# Retention gain from a deeper metal nanocrystal level

**Student:** You want to replace a silicon dot by a gold dot and gain lifetime. The oxide is the same. Why should the electron care?

**Lecturer:** Because its energy changes, and with it the decay of its wave in the oxide. Our premises: a flat oxide barrier of thickness $t$, motion along $x$ alone, one tunnelling mass $m$ at all energies in the oxide, and elastic tunnelling into empty states on the far side. The barrier $\phi$ is the energy from the emitting level up to the oxide conduction edge. Deepening the level by $d>0$ makes it $\phi+d$.

## Problem 1. How strongly are dot and final state coupled?

The dot face is at $x=0$ and the far oxide face at $x=t$. Find the decay constant of the electron wave in the oxide, and the coupling between a dot state and a final state of equal energy.

**Solution.**

**Lecturer:** Measure energy from the emitting level. In the oxide the Schrödinger equation reads

$$-\frac{\hbar^2}{2m}\psi''+\phi\,\psi=0 ,\qquad\text{so}\qquad \psi\propto e^{\pm\kappa x},\quad \kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$

The dot state falls off to the right and the final state to the left:

$$\psi_d=A\,e^{-\kappa x},\qquad \psi_f=B\,e^{-\kappa(t-x)},$$

with real amplitudes $A$ and $B$ at the two faces.

**Student:** Why the same $\kappa$ in both? They are different materials.

**Lecturer:** Both tails lie in the same oxide and belong to the same energy, so $\phi$ and $m$ are shared. For weak coupling, Bardeen's formula gives the matrix element from the tails at any plane inside the barrier:

$$M=\frac{\hbar^2}{2m}\left(\psi_f\psi_d'-\psi_d\psi_f'\right).$$

Here $\psi_d'=-\kappa\psi_d$ and $\psi_f'=+\kappa\psi_f$, so the bracket is $-2\kappa\psi_d\psi_f$. In the product $\psi_d\psi_f$ the position drops out:

$$M=-\frac{\hbar^2\kappa}{m}\,AB\,e^{-\kappa t}.$$

## Problem 2. What is the lifetime, and what does depth do to it?

The final states are dense in energy, with $D$ empty states per unit energy at the emission energy. No electron returns to the dot. Find the mean lifetime $\tau$ and the ratio of lifetimes for barriers $\phi+d$ and $\phi$.

**Solution.**

**Lecturer:** For weak coupling to a dense set of states, Fermi's golden rule gives the escape rate

$$\frac1\tau=\frac{2\pi}{\hbar}|M|^2D=\Gamma e^{-2\kappa t},\qquad \Gamma=\frac{2\pi\hbar^3\kappa^2A^2B^2D}{m^2}.$$

**Student:** That is a rate. You promised a lifetime.

**Lecturer:** With a constant rate the survival probability after time $u$ is $e^{-u/\tau}$. The mean escape time is

$$\int_0^\infty u\,\frac{e^{-u/\tau}}{\tau}\,du=\tau .$$

Label the shallow level 1 and the deep level 2. Dividing the two lifetimes gives

$$\frac{\tau_2}{\tau_1}=\frac{\Gamma_1}{\Gamma_2}\,e^{2t(\kappa_2-\kappa_1)} .$$

If the prefactors are equal, $\Gamma_1=\Gamma_2$, the lifetime is multiplied by

$$\boxed{G=\exp\left\{\frac{2t\sqrt{2m}}{\hbar}\left[\sqrt{\phi+d}-\sqrt{\phi}\right]\right\}}$$

**Student:** But $\Gamma$ contains $\kappa^2$, and you have just changed $\kappa$. Equal prefactors look like a cheat.

**Lecturer:** They are a premise about the whole product $\kappa^2A^2B^2D$. Take the other premise, that $A$, $B$ and $D$ are each unchanged. Since $\kappa^2\propto\phi$,

$$\frac{\Gamma_1}{\Gamma_2}=\frac{\phi}{\phi+d},\qquad \frac{\tau_2}{\tau_1}=\frac{\phi}{\phi+d}\,G .$$

We shall put numbers into both versions.

## Problem 3. Does only the extra depth matter?

**Student:** I have a shortcut. The new level is deeper by $d$, so the electron faces an extra barrier $d$. The gain should be $\exp(2t\sqrt{2md}/\hbar)$.

**Lecturer:** Then that is the next problem. Compare $\ln G$ with your shortcut, and with the straight-line estimate for small $d$.

**Solution.**

**Lecturer:** Multiply and divide the difference of roots by their sum:

$$\sqrt{\phi+d}-\sqrt\phi=\frac{d}{\sqrt{\phi+d}+\sqrt\phi}.$$

For $\phi>0$ the denominator exceeds $\sqrt d$, so the fraction is smaller than $\sqrt d$. Your shortcut therefore overstates the gain.

**Student:** Where did my extra barrier go wrong?

**Lecturer:** Barrier energies add, but decay constants do not, because they go as the root of the barrier. The root of a sum is less than the sum of the roots. Your formula describes a level that starts at the oxide conduction edge, with $\phi=0$.

The denominator also exceeds $2\sqrt\phi$. Hence

$$\ln G<\frac{t\,d}{\hbar}\sqrt{\frac{2m}{\phi}} .$$

The right-hand side is the first term of $\ln G$ in powers of $d$, because the denominator tends to $2\sqrt\phi$ as $d\to0$. The straight line is thus an upper bound.

## Problem 4. Where does the gold level lie?

The substrate is silicon with flat bands. Interface states at its oxide face fill the gap, both edges included, and serve as final states. Find $\phi$ and $d$, and check that the gold level meets a final state.

**Solution.**

**Lecturer:** The silicon dot emits from its conduction edge, placed level with that of the substrate. The gold dot emits from its Fermi level. Shifts by confinement and charging are left out of the model. We assume electron affinities of 4.0 eV for silicon and 0.9 eV for the oxide, so

$$\phi=\chi_{\rm Si}-\chi_{\rm ox},$$

which is 3.10 eV. For gold we take the compiled (111) work function $W$ of 5.33 eV (Patra 2017).

**Student:** Then $d$ is $W-\chi_{\rm Si}$, which is 1.33 eV. Done.

**Lecturer:** Compare it with the silicon gap $E_g$, compiled as 1.12 eV at 300 K (Wing 2021).

**Student:** The depth is larger than the gap. The gold level sits below the valence edge, and the interface states stop at that edge. There is no final state!

**Lecturer:** So with aligned vacuum levels the formula has no elastic process of this kind to describe. The alignment needs one more parameter. Let a dipole at the gold–oxide interface raise the gold level relative to the oxide by an assumed step $\delta$ of 0.3 eV. Then

$$d=W-\delta-\chi_{\rm Si},$$

which is 1.03 eV. Now $0<d<E_g$, and the gold level lies 0.0900 eV above the valence edge, inside the gap.

**Student:** So close to the valence edge, the interface states may be full. An electron cannot enter a full state.

**Lecturer:** That is why $D$ counts empty states. In equilibrium the empty fraction at energy $E$ is

$$1-f(E)=\frac{1}{1+e^{-(E-E_F)/k_BT}},$$

where $E_F$ is the substrate Fermi level. It grows with $E$. If the density of interface states and the amplitudes are the same at both energies, the deeper level finds fewer empty ones. This lowers $\Gamma_2$ and lengthens the gold dot's lifetime further. Equal prefactors leave this extra factor out.

## Problem 5. What does the gold dot gain?

The oxide is 2.5 nm of SiO$_2$. Assume a tunnelling mass of 0.4 free-electron masses. Find the lifetime gain, and the oxide thickness that would give the silicon dot the same lifetime.

**Solution.**

**Lecturer:** First the decay constants, from $\kappa=\sqrt{2m\phi}/\hbar$ with the barrier of each dot:

| Dot | Barrier (eV) | $\kappa$ (nm$^{-1}$) | $2\kappa t$ |
|---|---|---|---|
| silicon | 3.10 | 5.70 | 28.5 |
| gold | 4.13 | 6.58 | 32.9 |

The difference of the last column is $\ln G$, which is 4.40. With equal prefactors the lifetime is multiplied by

$$G=e^{2t(\kappa_2-\kappa_1)},$$

which is 81.4.

**Student:** And my shortcut?

**Lecturer:** It would promise a factor of 1.38 × 10⁷. The straight-line bound gives 114. Both lie above $G$, as Problem 3 requires.

**Student:** You still owe me the other premise, with $\kappa^2$ left in the prefactor.

**Lecturer:** If $A$, $B$ and $D$ are each unchanged, the factor $\phi/(\phi+d)$ is 0.751, and the gain becomes 61.1. The gold dot still wins in the model.

Both gains rise with depth and fall increasingly below the straight-line bound, the one with $\kappa^2$ left in the prefactor being the lower. The curves show the lifetime ratio under each premise, and the bound on $G$, against $d$ for a silicon-dot barrier $\phi$ of 3.10 eV, an oxide of 2.5 nm and a tunnelling mass of 0.4 free-electron masses. The vertical line marks the depth of the gold level, 1.03 eV.

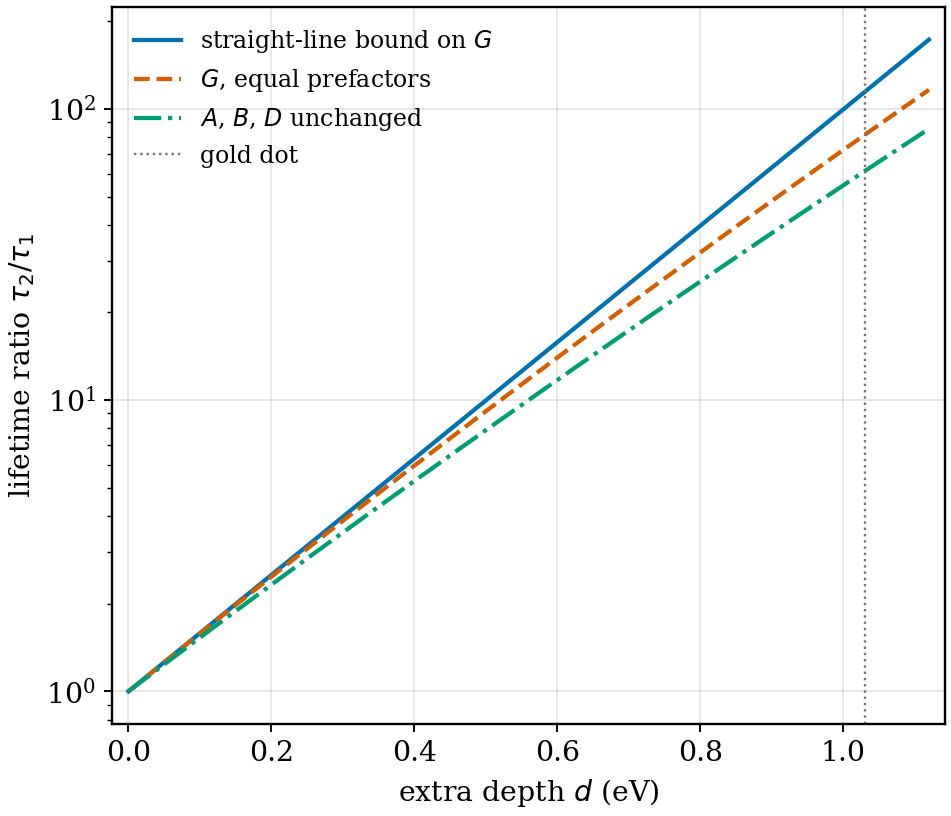

**Student:** Could the prefactor ever cancel the whole gain?

**Lecturer:** Set $\tau_2=\tau_1$ in the ratio of Problem 2. This needs $\Gamma_2=G\,\Gamma_1$. With $A$ and $B$ unchanged, $\kappa^2$ supplies a factor $(\phi+d)/\phi$, and the gold dot would have to face 61.1 times as many empty states per unit energy as the silicon dot.

**Student:** Give me the gain as a thickness. That is what I would otherwise have to grow.

**Lecturer:** With equal prefactors, equal lifetimes mean equal exponents. A silicon dot on an oxide of thickness $t'$ matches the gold dot when $2\kappa_1t'=2\kappa_2t$, so

$$t'=t\,\frac{\kappa_2}{\kappa_1}=t\sqrt{\frac{\phi+d}{\phi}} .$$

This is 2.89 nm, or 0.386 nm more than the gold dot uses.

**Student:** And in seconds?

**Lecturer:** $G$ is a ratio, so it needs a starting lifetime. Assume 1000 s for the silicon dot. With equal prefactors the gold dot then holds its electron for a mean time of 8.14 × 10⁴ s.

**Student:** So the work function did all that?

**Lecturer:** The work function set the depth together with the assumed silicon affinity and dipole step. The barrier $\phi$, the assumed mass and the given thickness turned that depth into a lifetime ratio. The figures therefore belong to this model. The boxed formula holds for a flat barrier, one mass, weak elastic coupling to dense empty final states, no return, and equal prefactors.